Reverse non-equilibrium molecular dynamics: the Müller-Plathe method

The exchange move

Classical atoms follow Newton's equations, without a thermostat, in a periodic box of length L along z, cross-section A and volume V = AL. The total momentum is zero and the mean temperature is T₀. Two slabs of width w < L/2 are marked: a hot slab centred at z = 0 and a cold slab centred at z = L/2, which is the same plane as z = −L/2. At regular intervals the fastest atom of a chosen species in the cold slab, of speed v_hot, exchanges its velocity vector with the slowest atom of that species in the hot slab, of speed v_cold. The subscripts thus describe the atoms, not the slabs.

Exchanging the velocities v₁ and v₂ of atoms with masses m₁ and m₂ leaves the positions, and hence the potential energy, unchanged. The total momentum changes by (m₁ − m₂)(v₂ − v₁) and the total energy by (m₁ − m₂)(v₂² − v₁²)/2. Both changes vanish for m₁ = m₂ = m. The swaps in a time t then carry energy from the cold slab to the hot slab at the mean rate

P = (1/t) Σ (m/2)(v_hot² − v_cold²).   (1)

We represent them by a steady source per unit volume, s(z), equal to P/(Aw) in the hot slab, −P/(Aw) in the cold slab and zero in the two gaps between them. Heat is taken to be decoupled from sound, so that a single heat capacity per unit volume, c, converts heat density into temperature.

For the shear viscosity of a fluid of mass density ρ, the x components of the velocities are exchanged instead. The largest component in the slab at L/2, v_max, is swapped with the smallest in the slab at 0, v_min. For equal masses this again conserves energy and momentum, and it transfers the momentum Δp_x = m(v_max − v_min).

Route 1: flux balance in real space

Let J be the heat flux along +z. Energy conservation and Fourier's law with a constant conductivity κ read

c ∂T/∂t = −∂J/∂z + s,   J = −κ ∂T/∂z.   (2)

In the steady state dJ/dz = s. The flux therefore has a constant value J₊ in the gap at z > 0, has a constant value J₋ in the gap at z < 0, and varies linearly across each slab. Integration across the hot slab gives J₊ − J₋ = P/A.

Periodicity supplies a second condition. The temperature returns to its starting value after one circuit of the box, so ∮J dz = −κ∮dT = 0. The gaps are equally long and the mean flux in either slab is (J₊ + J₋)/2, so ∮J dz = (J₊ + J₋)L/2. Hence

J₊ = −J₋ = (P/A)/2.   (3)

The flux is halved because the heat returns along two paths. Combining (1), (2) and (3) gives

κ = Σ (m/2)(v_hot² − v_cold²) / (2tA |dT/dz|),   (4)

where the gradient is that in the gaps and the sum runs over a time t in the steady state. With g = P/(2κA), integration of the flux gives the profile

T − T₀ = g(L/4 − |z|) in the gaps,
T − T₀ = g(L/4 − w/4 − z²/w) in the hot slab.   (5)

The cold slab follows because T − T₀ changes sign under a shift by L/2. The slab centres differ in temperature by g(L − w)/2.

To find the relaxation time, let u(z,t) be the departure from the steady profile. By (2) it obeys ∂u/∂t = D_T ∂²u/∂z², with the thermal diffusivity D_T = κ/c, and energy conservation makes its spatial mean zero. Multiplying by u and integrating by parts around the box gives

d/dt ∮u² dz = −2D_T ∮(∂u/∂z)² dz ≤ −2D_T (2π/L)² ∮u² dz.

The last step is Wirtinger's inequality for a periodic function of zero mean, which becomes an equality for a sinusoid of period L. The root-mean-square departure thus decays at least as fast as exp(−t/τ), and this sinusoid attains the bound, with

τ = L²/(4π²D_T).   (6)

For shear flow, let v_x(z) be the mean flow velocity. Momentum conservation and Newton's law of viscosity, which sets the momentum flux to −η ∂v_x/∂z, have the form (2) with ρ, v_x and η in place of c, T and κ. The rate P becomes ΣΔp_x/t. The same steps give

η = Σ Δp_x / (2tA |dv_x/dz|),   (7)

and the relaxation time is (6) with η/ρ in place of D_T.

Route 2: response from equilibrium fluctuations

This route starts from the atomic dynamics and does not use Fourier's law. Let a_k be the volume integral of the microscopic heat density times exp(−ikz), for k = k_n = 2πn/L with n a nonzero integer. Let j_k be the corresponding amplitude of the heat flux. Local energy conservation gives da_k/dt = −ik j_k.

Define the normalised equilibrium correlation function C_k(t) = ⟨a_k(t) a_k*(0)⟩/⟨|a_k|²⟩. Time-reversal symmetry makes its initial slope zero, so the Mori–Zwanzig identity for the variable a_k is

dC_k/dt = −k² ∫₀ᵗ K_k(t′) C_k(t − t′) dt′,   (8)

K_k(t) = ⟨j_k(t) j_k*(0)⟩_Q / ⟨|a_k|²⟩.

The label Q means that j_k evolves with its component along a_k projected out. Assume that C_k decays to zero and that C_k and K_k are integrable, and put D_k = ∫₀^∞ K_k dt. Integrating (8) over all time turns the left side into −1 and the convolution into a product of integrals, so

∫₀^∞ C_k dt = 1/(k²D_k).   (9)

For long waves the canonical fluctuation formula gives ⟨|a_k|²⟩ = Vc k_B T₀². The projection changes the equation of motion by a term of order k. Taking the limit k → 0 under the time integral, we find that κ(k) = cD_k tends to the Green–Kubo conductivity

κ_GK = [1/(V k_B T₀²)] ∫₀^∞ ⟨j₀(t) j₀(0)⟩ dt.   (10)

Now switch on the swaps at t = 0. They feed mode n at the rate

S_n = A ∮s(z) exp(−ik_n z) dz = P[1 − (−1)ⁿ] f_n,   f_n = sin(k_n w/2)/(k_n w/2).

This is 2Pf_n for odd n and zero for even n. By Onsager's regression principle, each small deposit decays on average as an equilibrium fluctuation does. In linear response the deposits add:

⟨a_k(t)⟩ = S_n ∫₀ᵗ C_k(t′) dt′.   (11)

By (9) the steady amplitude is S_n/(k²D_k). The temperature is T − T₀ = (cV)⁻¹ Σ ⟨a_k⟩ exp(ikz). Pairing n with −n gives a sum over positive odd n,

T − T₀ = [PL/(π²A)] Σ f_n cos(k_n z) / [n² κ(k_n)].   (12)

In the hydrodynamic limit, where L and w are large compared with the range of the flux correlations, we replace κ(k_n) by κ_GK. The remaining series is that of a triangular wave,

Σ cos(2πnz/L)/n² = (π²/2)(1/4 − |z|/L)   for |z| ≤ L/2.

Multiplying each term by f_n averages this function over a window of width w. The average leaves a straight line unchanged, so in the gaps

T − T₀ = [P/(2κ_GK A)] (L/4 − |z|).

Taking the slope and inserting (1) reproduces (4), now with κ identified as κ_GK.

Suppose further that K_k decays in a time τ_K much shorter than 1/(k²D_k). Then C_k(t − t′) in (8) may be replaced by C_k(t), and C_k = exp(−k²D_T t) with D_T = κ_GK/c. By (11), term n of (12) grows as 1 − exp(−n²t/τ), with τ = L²/(4π²D_T). This reproduces (6) and shows that the next driven mode, n = 3, settles nine times faster. The gradient at the middle of a gap is

|dT/dz| = g [1 − (4/π) Σ sin(nπ/2) (f_n/n) exp(−n²t/τ)].   (13)

Keeping n = 1, it comes within a small fraction δ of its steady value after the time τ ln[4f₁/(πδ)].

For shear, take a_k = Σ m_i v_xi exp(−ikz_i), summed over atoms i. Equipartition gives ⟨|a_k|²⟩ = ρV k_B T₀, and the current at k = 0 is the volume-integrated momentum flux Π_xz. Then ρD_k tends to

η_GK = [1/(V k_B T₀)] ∫₀^∞ ⟨Π_xz(t) Π_xz(0)⟩ dt.

The series (12), with ΣΔp_x/t for P and η_GK for κ(k_n), now represents v_x(z). Its slope gives (7).

What each route assumes

Both routes assume equal masses in each swap, energy-conserving dynamics between swaps, a homogeneous periodic sample and a steady source uniform over each slab. Both neglect the coupling of heat to sound. Both require |T − T₀| ≪ T₀, so that the coefficients can be held at their values at T₀. The shear formula additionally assumes a fluid in laminar flow at uniform temperature.

Route 1 takes a local, instantaneous, linear law for the flux as a premise, inside the slabs as well as in the gaps. It needs no statistical ensemble, and κ or η is whatever constant enters that law.

Route 2 assumes an equilibrium ensemble, integrable correlation functions with a regular limit k → 0, and the regression of swap-made disturbances like thermal fluctuations. It separates two further premises: (4) uses locality in space, κ(k_n) = κ_GK, whereas (6) also uses short memory, τ_K ≪ τ. Without locality, (12) still relates the amplitude T₁ of the term cos(2πz/L) to a conductivity at finite wavenumber, κ(k₁) = PLf₁/(π²AT₁).

A model of MgO at 1000 K

The two species of MgO differ in mass, so we swap Mg with Mg. The compiled lattice conductivity is 60 W/(m K) at 300 K (Toher 2017). Our model assumes κ ∝ 1/T, an atom density n_a = 100 nm⁻³ and the classical harmonic heat capacity c = 3n_a k_B. The following results are the model's. At T₀ = 1000 K it has κ = 18 W/(m K) and D_T = 4.35 × 10⁻⁶ m²/s.

Take L = 200 nm, A = 4 nm² and w = 10 nm, so that each slab holds N = 2000 Mg atoms. Assume that their velocities are Maxwellian at T₀ before each swap. The reduced kinetic energy x = mv²/(2k_B T₀) then has the cumulative distribution F(x) = erf(√x) − 2√(x/π) exp(−x). The largest of N values exceeds x with probability 1 − F^N, and the smallest does so with probability (1 − F)^N. The mean energy per swap is therefore

k_B T₀ ∫₀^∞ [1 − F^N − (1 − F)^N] dx = 0.815 eV.

One swap every 2 ps imposes the flux J₊ = 8.16 × 10⁹ W/m². By (4) the steady gradient is 0.454 K/nm, and by (5) the slab centres lie 21.5 K above and below T₀. The relaxation time (6) is 233 ps. For δ = 0.01, the averaging in (4) can start after 1.13 ns.

The temperature profile becomes straight in the gaps only gradually, as heating and cooling spread from the slabs at z = 0 and z = ±L/2. The plot shows the steady profile (5) for L = 200 nm and w = 10 nm, together with the profiles at t = τ/4, τ and 2τ after the swaps begin, for which term n of (12) carries the factor 1 − exp(−n²t/τ). Even at t = 2τ the gradient at the middle of a gap is still 17% below its steady value, so (4) would overestimate κ.

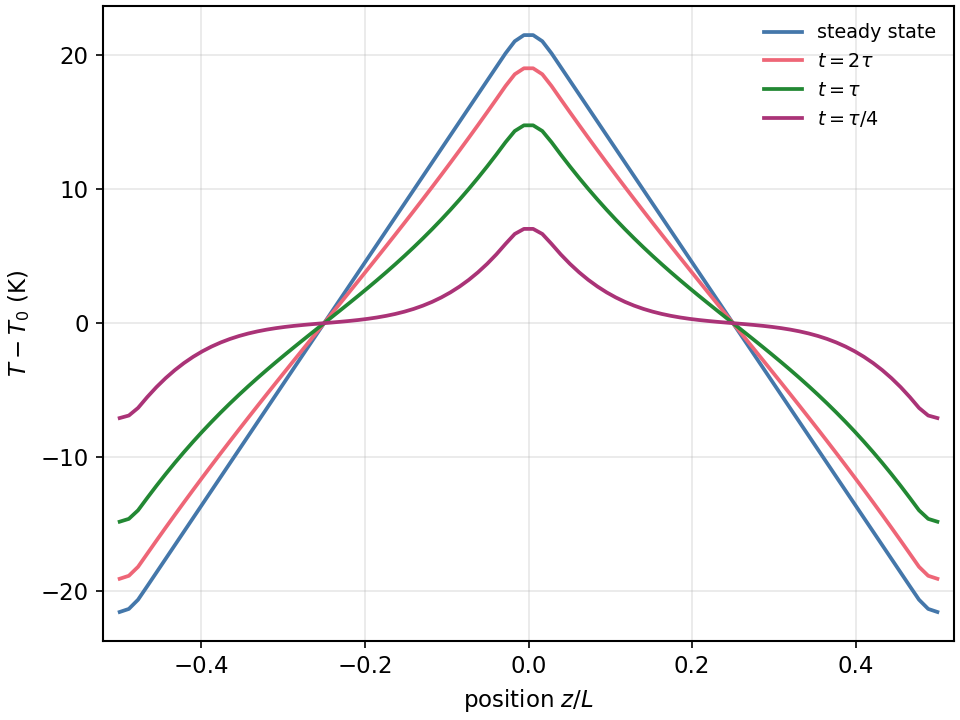

To check the scale separations within the model, assume that the heat carriers have one speed v = √(C₄₄/ρ) and one free time τ_K, so that kinetic theory gives D_T = v²τ_K/3. The compiled C₄₄ is 157 GPa (Råsander 2015), and masses of 24.305 amu for Mg and 15.999 amu for O give ρ = 3350 kg/m³. Then τ_K = 0.28 ps and the free path is vτ_K = 1.9 nm. In this model τ_K is less than a hundredth of τ, and the free path is less than a quarter of w and less than a fiftieth of L.